# Why does my ring gyroscope precess when the chip is at rest, and how does the effect scale?

I am modelling a nickel ring on curved support springs. Its two flexural modes, with amplitudes $\mathbf x=(x,y)$, share one frequency $\omega$, and I gave the springs a cubic stiffness that is the same in every direction of the mode plane:

$$\ddot{\mathbf x}+\omega^2\mathbf x+b\,r^2\mathbf x=0,\qquad r^2=x^2+y^2. \tag{1}$$

I expected an isotropic force to leave the vibration pattern where it is. It does for a straight-line oscillation. But with a little quadrature, so that the orbit is a thin ellipse, the major axis turns. What sets the rate and the sense? What happens at large amplitude, and how does the effect compete with damping, a frequency split and real rotation? How large is the false rotation rate for such a ring?

---

## Answer

Isotropy conserves the angular momentum of the orbit, but it does not force the orbit to close. For weak nonlinearity, an ellipse with semi-axes $A$ and $q$ turns at

$$\dot\theta=-\frac{bAq}{4\omega}, \tag{2}$$

against the orbital sense for $b>0$ and with it for $b<0$. This is the first term of a formula that holds at finite amplitude, derived below together with its limits.

### 1. Conventions and dimensional analysis

Let $A$ be the largest value of $r$ on the orbit and $|q|$ the smallest. The quadrature $q$ is positive for counterclockwise motion in the $(x,y)$ plane. The angle $\theta$ of the major axis is counted counterclockwise from $x$, modulo $\pi$. At finite amplitude, $\theta$ is the direction of successive maxima of $r$, and $\dot\theta$ is its mean rate of advance.

The coefficient $b$ has the dimension $(\text{length}\times\text{time})^{-2}$, so Eq. (1) has the time scale $1/\omega$ and the length scale $\omega/\sqrt{|b|}$. From $\omega,b,A,q$ one can form two independent dimensionless groups,

$$\epsilon=\frac{bA^2}{\omega^2},\qquad \eta=\frac qA,\qquad |\eta|\le1 .$$

Hence $\dot\theta/\omega$ is a function of $\epsilon$ and $\eta$. It vanishes at $\epsilon=0$, where the orbit is a fixed ellipse. It is odd in $\eta$, because the reflection $y\to-y$ reverses both $q$ and $\theta$. This is why your straight-line oscillation stays put. We can therefore write

$$\dot\theta=-\tfrac14\omega\,\epsilon\,\eta\,F(\epsilon,\eta)=-\frac{bAq}{4\omega}\,F(\epsilon,\eta), \tag{3}$$

with $F$ even in $\eta$. Equation (2) is the statement that $F\to1$ as $\epsilon\to0$.

### 2. The rate at finite amplitude

Equation (1) conserves the energy $\mathcal E=\tfrac12|\dot{\mathbf x}|^2+\tfrac12\omega^2r^2+\tfrac14br^4$ and the angular momentum $L=r^2\dot\varphi$, where $\varphi$ is the polar angle. With $u=r^2$ they give

$$\dot u^2=8\mathcal Eu-4\omega^2u^2-2bu^3-(2L)^2 .$$

Two roots of this cubic are the turning points $A^2$ and $q^2$. Matching the $u^3$ and $u^2$ terms fixes the remaining factor:

$$\dot u^2=4\omega^2(A^2-u)(u-q^2)\,W,\qquad W=1+\frac{\epsilon}{2}\left(1+\eta^2+\frac{u}{A^2}\right).$$

The constant term gives $L=\omega Aq\sqrt{W_0}$, where $W_0=1+\epsilon(1+\eta^2)/2$ is $W$ at $u=0$. We require $W>0$ along the orbit. For $b>0$ this is automatic. For $b<0$ the minimum of $W$ lies at $u=A^2$, and the condition is $\epsilon>-1/(1+\eta^2/2)$.

Substitute $u=A^2\cos^2\psi+q^2\sin^2\psi$. The radial equation becomes $\dot\psi=\omega\sqrt W$, and $\psi$ grows by $\pi$ from one maximum of $r$ to the next. The time taken and the polar angle swept are

$$T=\frac1\omega\int_0^\pi\frac{d\psi}{\sqrt W},\qquad \Phi=\int_0^\pi\frac{Aq}{u}\sqrt{\frac{W_0}{W}}\;d\psi .$$

A closed ellipse sweeps $\int_0^\pi(Aq/u)\,d\psi=\pi\,\mathrm{sgn}\,q$. Subtract this from $\Phi$ and use

$$\sqrt{W_0}-\sqrt W=-\frac{bu}{2\omega^2\left(\sqrt W+\sqrt{W_0}\right)} .$$

The factor $u$ cancels. Dividing the excess angle by $T$ gives Eq. (3) with

$$F=\left\langle\frac{2}{\sqrt W+\sqrt{W_0}}\right\rangle, \tag{4}$$

where the brackets denote the time average, that is, the average over $\psi$ with weight $1/\sqrt W$. Since $F>0$, the sense of precession stated under Eq. (2) holds at every admissible amplitude.

### 3. Limits of amplitude and shape

**Weak nonlinearity, $|\epsilon|\ll1$.** Expanding the square roots,

$$\sqrt W+\sqrt{W_0}=2+\frac\epsilon4\left[2(1+\eta^2)+\frac u{A^2}\right]+O(\epsilon^2).$$

At lowest order the weight is uniform and $\langle u\rangle=A^2(1+\eta^2)/2$. Therefore

$$F=1-\frac5{16}\,\epsilon\,(1+\eta^2)+O(\epsilon^2). \tag{5}$$

This proves Eq. (2) for any ellipticity: $q$ need not be small compared with $A$.

**Thin orbit, $|\eta|\ll1$.** Equation (4) is a smooth function of $\eta^2$, so the correction to $F(\epsilon,0)$ is of order $\eta^2$. By Eq. (5) its coefficient is $-5\epsilon/16$ at small $\epsilon$. At $\eta=0$ put

$$m=\frac{\epsilon}{2(1+\epsilon)},\qquad \Lambda=\sqrt{1-m\sin^2\psi},\qquad \Lambda_0=\sqrt{1-m},$$

so that $W=(1+\epsilon)\Lambda^2$ and $W_0=(1+\epsilon)\Lambda_0^2$. Let $K(m)$ and $E(m)$ be the complete elliptic integrals with parameter $m$. One integration by parts gives

$$\int_0^{\pi/2}\frac{d\psi}{\Lambda(\Lambda+\Lambda_0)}=\int_0^{\pi/2}\frac{1-\Lambda_0/\Lambda}{m\cos^2\psi}\,d\psi=\Lambda_0\int_0^{\pi/2}\frac{\sin^2\psi}{\Lambda^3}\,d\psi=2\Lambda_0\frac{dK}{dm}.$$

The weight integrates to $K$ over the same interval, and $dK/dm=\tfrac12[E-(1-m)K]/[m(1-m)]$. Thus

$$F(\epsilon,0)=\frac{2\,(E/K-1+m)}{m\sqrt{1+\epsilon/2}} . \tag{6}$$

**Thin orbit, strong hardening, $\epsilon\gg1$.** Now $m=\tfrac12-\tfrac1{2\epsilon}+\dots$ At $m=\tfrac12$, Legendre's relation $2EK-K^2=\pi/2$ gives $E/K=\tfrac12+\chi$, with $\chi=\tfrac14\pi/K^2=$ 0.228. With $dE/dm=\tfrac12(E-K)/m$, the slope of $E/K$ at that point is $-\tfrac12-2\chi^2$. The denominator of Eq. (6) is $\sqrt{\epsilon/8}$, with no relative correction of order $1/\epsilon$. So

$$F\simeq\frac{4\sqrt{2}\chi}{\sqrt\epsilon}\left[1-\left(\frac1{4\chi}-\chi\right)\frac1\epsilon\right]. \tag{7}$$

The leading rate is $\dot\theta=-\chi\sqrt{2b}\,q$, independent of both $\omega$ and $A$. At fixed $q$, the precession first grows in proportion to $A$ and then saturates. The two leading forms of $F$ cross at $\epsilon_c=(4\sqrt{2}\chi)^2=$ 1.67.

**Thin orbit, strong softening, $\epsilon\to-1$.** Here $m\to-\infty$, with $E\simeq\sqrt{|m|}$ and $K\simeq\ln(4\sqrt{|m|})/\sqrt{|m|}$. Equation (6) becomes

$$F\simeq2\sqrt2\left[1-\frac{2}{\ln\left[8/(1+\epsilon)\right]}\right].$$

The factor $F$ stays finite as the turning point reaches the top of the potential barrier, and it approaches its limit logarithmically.

**Nearly circular orbit, $|\eta|\to1$.** With $\bar\epsilon=\epsilon(1+\eta^2)/2$ we have $W_0=1+\bar\epsilon$ and $W=1+\tfrac32\bar\epsilon+\tfrac14\epsilon(1-\eta^2)\cos2\psi$. The cosine averages out at first order, leaving

$$F=\frac{2}{\sqrt{1+\bar\epsilon}+\sqrt{1+\tfrac32\bar\epsilon}}+O\!\left((1-\eta^2)^2\right). \tag{8}$$

The first correction for noncircularity is thus the replacement of $\epsilon$ by $\bar\epsilon$. In the circular limit with $\epsilon\gg1$, Eq. (8) gives $F\simeq C\epsilon^{-1/2}[1-1/(\sqrt6\,\epsilon)]$, where $C=2/(1+\sqrt{3/2})$. The crossover from $F=1$ lies at $\epsilon=C^2=$ 0.808.

The factor $F$, the ratio of the true precession rate to that of Eq. (2), is plotted against $\epsilon$ for $b>0$ in the thin limit $\eta\to0$ and the circular limit $|\eta|\to1$. Both curves start near $F=1$ and bend over to a fall as $\epsilon^{-1/2}$, the circular one earlier and lower. The thin-orbit curve stays below both of its leading forms, $1$ and $4\sqrt2\chi/\sqrt\epsilon$, which cross at $\epsilon_c=$ 1.67.

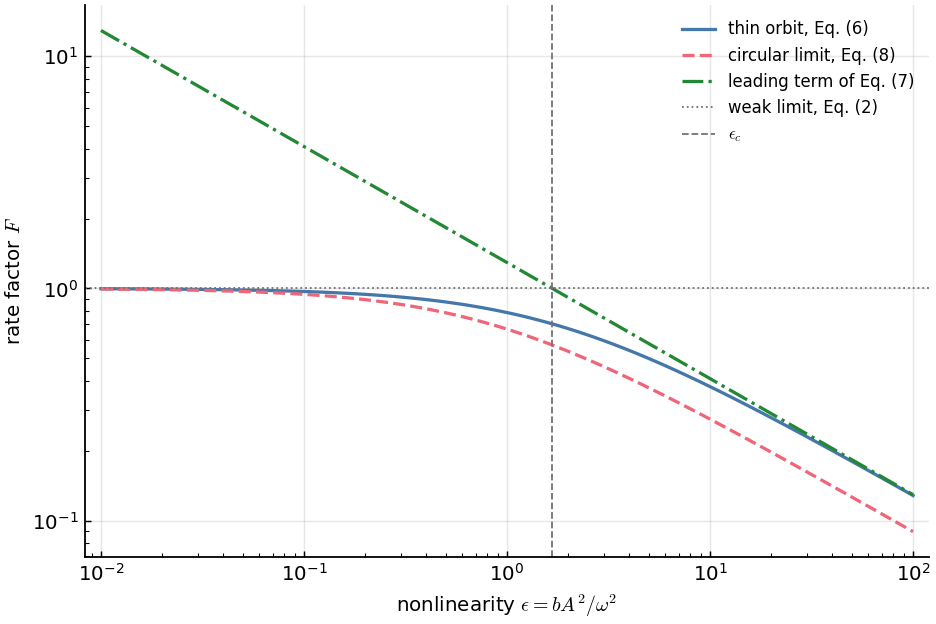

The table compares the full expressions with the thin-orbit expansions.

| $\epsilon$ | thin, Eq. (6) | weak, Eq. (5) | strong, Eq. (7) | circular, Eq. (8) |
|---|---|---|---|---|
| 0.1 | 0.970 | 0.969 | – | 0.943 |
| 1.0 | 0.787 | 0.688 | – | 0.668 |
| 10.0 | 0.377 | – | 0.373 | 0.273 |

### 4. Damping, frequency split and real rotation

Add isotropic damping with amplitude decay time $\tau=2Q/\omega$, where $Q$ is the quality factor. Add a split $\Delta>0$ of the angular frequencies, with $x$ the stiffer axis, and a rotation rate $\Omega$ with Coriolis coupling $\kappa$:

$$\ddot{\mathbf x}+\frac2\tau\dot{\mathbf x}+2\kappa\Omega\,\hat{\mathbf z}\times\dot{\mathbf x}+\omega^2\mathbf x+\omega\Delta\,(x,-y)+br^2\mathbf x=0 .$$

This section works to first order in $|\epsilon|$, $1/Q$, $\Delta/\omega$ and $|\Omega|/\omega$, all taken to be small. Write $\mathbf x=\mathrm{Re}(\mathbf a\,e^{-i\omega t})$ and average over one period:

$$\dot{\mathbf a}=-\frac{\mathbf a}{\tau}-\kappa\Omega\,\hat{\mathbf z}\times\mathbf a-\frac{i\Delta}{2}(a_x,-a_y)-\frac{ib}{8\omega}\left[2|\mathbf a|^2\mathbf a+(\mathbf a\cdot\mathbf a)\,\mathbf a^*\right].$$

The ellipse is described by three real quantities,

$$\begin{aligned}S_1&=|a_x|^2-|a_y|^2=(A^2-q^2)\cos2\theta,\\ S_2&=a_x^*a_y+a_xa_y^*=(A^2-q^2)\sin2\theta,\\ S_3&=-i(a_x^*a_y-a_xa_y^*)=2Aq,\end{aligned}$$

which form a vector of length $S_0=A^2+q^2$. With $p=-\kappa\Omega-bS_3/(8\omega)$ they obey

$$\begin{aligned}\dot S_1&=-2pS_2-2S_1/\tau,\\ \dot S_2&=2pS_1-\Delta S_3-2S_2/\tau,\\ \dot S_3&=\Delta S_2-2S_3/\tau.\end{aligned} \tag{9}$$

Differentiating $\tan2\theta=S_2/S_1$ then gives

$$\dot\theta=-\kappa\Omega-\frac{bAq}{4\omega}-\frac{\Delta\,Aq}{A^2-q^2}\cos2\theta . \tag{10}$$

The cubic term reproduces Eq. (2). Like the rotation term, it does not depend on $\theta$. A readout that interprets $\dot\theta$ as $-\kappa\Omega$ therefore reports the false rate

$$\Omega_f=\frac{bAq}{4\kappa\omega}. \tag{11}$$

**Short and long times in a ring-down.** Take $\Delta=\Omega=0$. Both $A$ and $q$ decay as $e^{-t/\tau}$, so $\eta$ is constant. With $\epsilon_0$ the initial value of $\epsilon$, Eq. (10) integrates to

$$\theta(t)-\theta(0)=-\frac{Q\,\epsilon_0\eta}{4}\left(1-e^{-2t/\tau}\right).$$

For $t\ll\tau$ this is $-\tfrac14\omega\epsilon_0\eta\,t\,(1-t/\tau)$. For $t\gg\tau$ it saturates at $-Q\epsilon_0\eta/4$, with the exponential as its correction. The leading forms cross at $t=\tau/2$.

**Small and large split.** Take $b>0$ and $\Omega=0$, and let a drive proportional to the velocity cancel the damping. Then $S_0$ is constant. Define

$$\nu=\frac{bS_0}{4\omega},\qquad \lambda=\frac\nu\Delta,\qquad s_i=\frac{S_i}{S_0}.$$

Equations (9) become

$$\dot s_1=\nu s_2s_3,\qquad \dot s_2=-(\Delta+\nu s_1)s_3,\qquad \dot s_3=\Delta s_2 .$$

For a thin orbit, Eq. (10) reads $\dot\theta\simeq-\eta(\nu+\Delta\cos2\theta)$. The cubic term exceeds the largest value of the split term when $\lambda>1$, that is, above the amplitude

$$A_\Delta=\sqrt{4\omega\Delta/b}.$$

This crossover lies at $\epsilon=4\Delta/\omega$, inside the weakly nonlinear regime. It is also a stability threshold. Linearising about $s_1=\pm1$ gives $\ddot s_3=-\Delta(\Delta\pm\nu)s_3$, so a straight-line oscillation along the soft axis ($s_1=-1$) is unstable for $\lambda>1$.

The split also creates quadrature. Start with a straight line midway between the axes, $(s_1,s_2,s_3)=(0,1,0)$. The first and third equations give $s_1=\lambda s_3^2/2$, and $s_3$ grows until $s_2=0$. At that point $s_3^2+\lambda^2s_3^4/4=1$. The cubic contribution to $|\dot\theta|$, which is $\nu|s_3|/2$, therefore peaks at

$$P=\frac\nu2\sqrt{\frac{2}{1+\sqrt{1+\lambda^2}}}\simeq\begin{cases}\dfrac\nu2\left(1-\dfrac{\lambda^2}{8}\right),&\lambda\ll1,\\[2ex]\sqrt{\dfrac{\nu\Delta}{2}}\left(1-\dfrac1{2\lambda}\right),&\lambda\gg1.\end{cases} \tag{12}$$

The leading forms cross at $\lambda=2$. Above that, the nonlinearity limits the quadrature that the split can build up, and $P$ grows as the first power of the starting amplitude instead of its square.

**Slow and fast rotation.** Suppose instead that control forces hold $A$ and a residual $q$ fixed without contributing to $\dot\theta$. Equation (10) is then

$$\dot\theta=-\Gamma-D\cos2\theta,\qquad \Gamma=\kappa(\Omega+\Omega_f),\qquad D=\frac{\Delta\,\eta}{1-\eta^2}.$$

For $|\Gamma|<|D|$ the angle settles at a fixed point. This is a dead band of half-width $|D|/\kappa$, centred on $\Omega=-\Omega_f$. Outside it, $\theta$ changes by $\pi$ in the time $\pi/\sqrt{\Gamma^2-D^2}$, so the mean rate is

$$\overline{\dot\theta}=-\mathrm{sgn}(\Gamma)\sqrt{\Gamma^2-D^2}\simeq-\Gamma+\frac{D^2}{2\Gamma}\qquad(|\Gamma|\gg|D|).$$

Under fast rotation the error from the split falls as $1/\Omega$, while the offset $\Omega_f$ remains in full.

### 5. The nickel ring

**Reduction to two modes.** Model the ring as thin, inextensional and linearly elastic, with radius $R$, radial width $h$, height $H$, density $\rho$ and Young's modulus $Y$. Take $A\ll R$ and confine the motion to the two shapes with radial and tangential displacements

$$\xi=x\cos2\alpha+y\sin2\alpha,\qquad \zeta=\tfrac12\,(y\cos2\alpha-x\sin2\alpha),$$

where $\alpha$ is the angle around the ring. The antinodes lie at $\alpha=\theta/2$.

The mean of $\xi^2+\zeta^2$ around the ring is $5r^2/8$, so the modal mass $M$ is $5/8$ of the ring's mass. The bending energy is $\frac{YHh^3}{24R^3}\int_0^{2\pi}(\partial_\alpha^2\xi+\xi)^2d\alpha=\tfrac12k_rr^2$. These give

$$M=\frac{5\pi}{4}\rho RhH,\qquad k_r=\frac{3\pi YHh^3}{4R^3}.$$

The Coriolis term of the Lagrangian, $\Omega(\xi\dot\zeta-\zeta\dot\xi)$ per unit mass, integrates to $\tfrac45M\Omega(x\dot y-y\dot x)$. Hence $\kappa=4/5$.

Represent the curved supports by sixteen equally spaced, massless radial springs. Each has the assumed restoring force $k_1\xi+k_2\xi^2+k_1\xi^3/\ell^2$, where $\ell$ is the displacement at which the cubic and linear forces are equal. Summing over the attachment points,

$$\sum\xi_j^2=8r^2,\qquad\sum\xi_j^3=0,\qquad\sum\xi_j^4=6r^4 .$$

The coefficient $k_2$ drops out of the two-mode potential, and Eq. (1) follows with

$$\omega^2=\frac{k_r+8k_1}{M},\qquad b=\frac{6k_1}{M\ell^2}.$$

The number of springs matters. For eight springs at $\alpha=j\pi/4$ the last sum is $4(x^4+y^4)$, which violates the premise of isotropy.

**Scaling with spring stiffness and size.** With $\sigma=8k_1/k_r$ and $\omega_r=\sqrt{k_r/M}$, Eq. (11) becomes

$$\Omega_f=\frac{15}{64}\,\omega_r\,\frac{Aq}{\ell^2}\,\frac{\sigma}{\sqrt{1+\sigma}} .$$

The last factor is $\sigma(1-\sigma/2)$ for soft springs and $\sqrt\sigma\,[1-1/(2\sigma)]$ for stiff ones, with the crossover at $\sigma=1$.

Now multiply every dimension of the structure, including $\ell$, by $z$ at fixed material. Stiffnesses scale as $z$ and the mass as $z^3$, so $\omega\propto z^{-1}$ and $b\propto z^{-4}$. The false rate scales as $z^{-1}$ if $A$ and $q$ scale with the structure, and as $z^{-3}$ if they are kept fixed.

**Numbers.** The compiled room-temperature elastic constants of nickel (Blaschke) are $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa. Treat the ring as an untextured polycrystal under uniform strain (the Voigt average), with bulk modulus $B=(C_{11}+2C_{12})/3$ and shear modulus $G=(C_{11}-C_{12}+3C_{44})/5$. Then $Y=9BG/(3B+G)=$ 239 GPa.

Take $R=$ 500 µm, $h=$ 6 µm and $H=$ 20 µm, driven at $A=$ 2 µm with $q=$ 20 nm. The assumed model parameters are $\rho=$ 9000 kg/m³, $k_1=$ 0.5 N/m, $\ell=$ 50 µm, $Q=$ 2000 and, where a split is included, $\Delta/2\pi=$ 0.2 Hz. The results below belong to this model.

| Quantity | Value |
|---|---|
| modal mass $M$ | 2.12 × 10⁻⁹ kg |
| ring stiffness $k_r$ | 19.5 N/m |
| spring ratio $\sigma$ | 0.205 |
| frequency $\omega/2\pi$ | 16.8 kHz |
| cubic coefficient $b$ | 5.66 × 10¹⁷ m⁻² s⁻² |
| nonlinearity $\epsilon$ | 2.04 × 10⁻⁴ |
| ellipticity $\eta$ | 0.0100 |
| precession $\dot\theta$, Eq. (2) | −0.0538 rad/s |
| false rate $\Omega_f$, Eq. (11) | 3.85 °/s |

The relative correction from Eq. (5) has magnitude 6.38 × 10⁻⁵. Because $\Omega_f$ is linear in $q$, keeping it below 0.01 °/s at this amplitude requires $|q|$ below 0.0520 nm. In a free ring-down without a split, $\theta$ drifts through a total angle of magnitude 0.0585 °.

With the split, $\lambda=$ 4.28, so the cubic term dominates. At fixed $q$ the dead band has a half-width of 0.900 °/s. This is less than $\Omega_f$, so a chip at rest lies outside the band and its pattern keeps turning. If instead the quadrature is left free and the oscillation starts midway between the axes with the same $S_0$, Eq. (12) gives a peak cubic contribution equivalent to an input of $P/\kappa=$ 117 °/s.

### 6. Where the crossovers lie

The table collects the crossovers for thin orbits and $b>0$.

| Variable | Below | Above | Crossover | Model ring |
|---|---|---|---|---|
| amplitude against split | split term dominates | cubic term dominates | $\lambda=1$ | $A=$ 0.967 µm |
| amplitude against linear stiffness | rate $\propto bAq/\omega$ | rate $\propto\sqrt b\,q$ | $\epsilon=\epsilon_c$ | $A=$ 181 µm |
| ring-down time | angle $\propto t$ | angle saturates | $t=\tau/2$ | 19.0 ms |
| rotation rate | false signal is larger | true signal is larger | $\lvert\Omega\rvert=\lvert\Omega_f\rvert$ | 3.85 °/s |
| spring stiffness | $\Omega_f\propto k_1$ | $\Omega_f\propto\sqrt{k_1}$ | $\sigma=1$ | $k_1=$ 2.44 N/m |

The second crossover amplitude exceeds a quarter of the radius, so it lies outside the premise $A\ll R$. Within that premise the model ring is weakly nonlinear, and its false rate is $\Omega_f=5bAq/(16\omega)$, with the relative correction given by Eq. (5).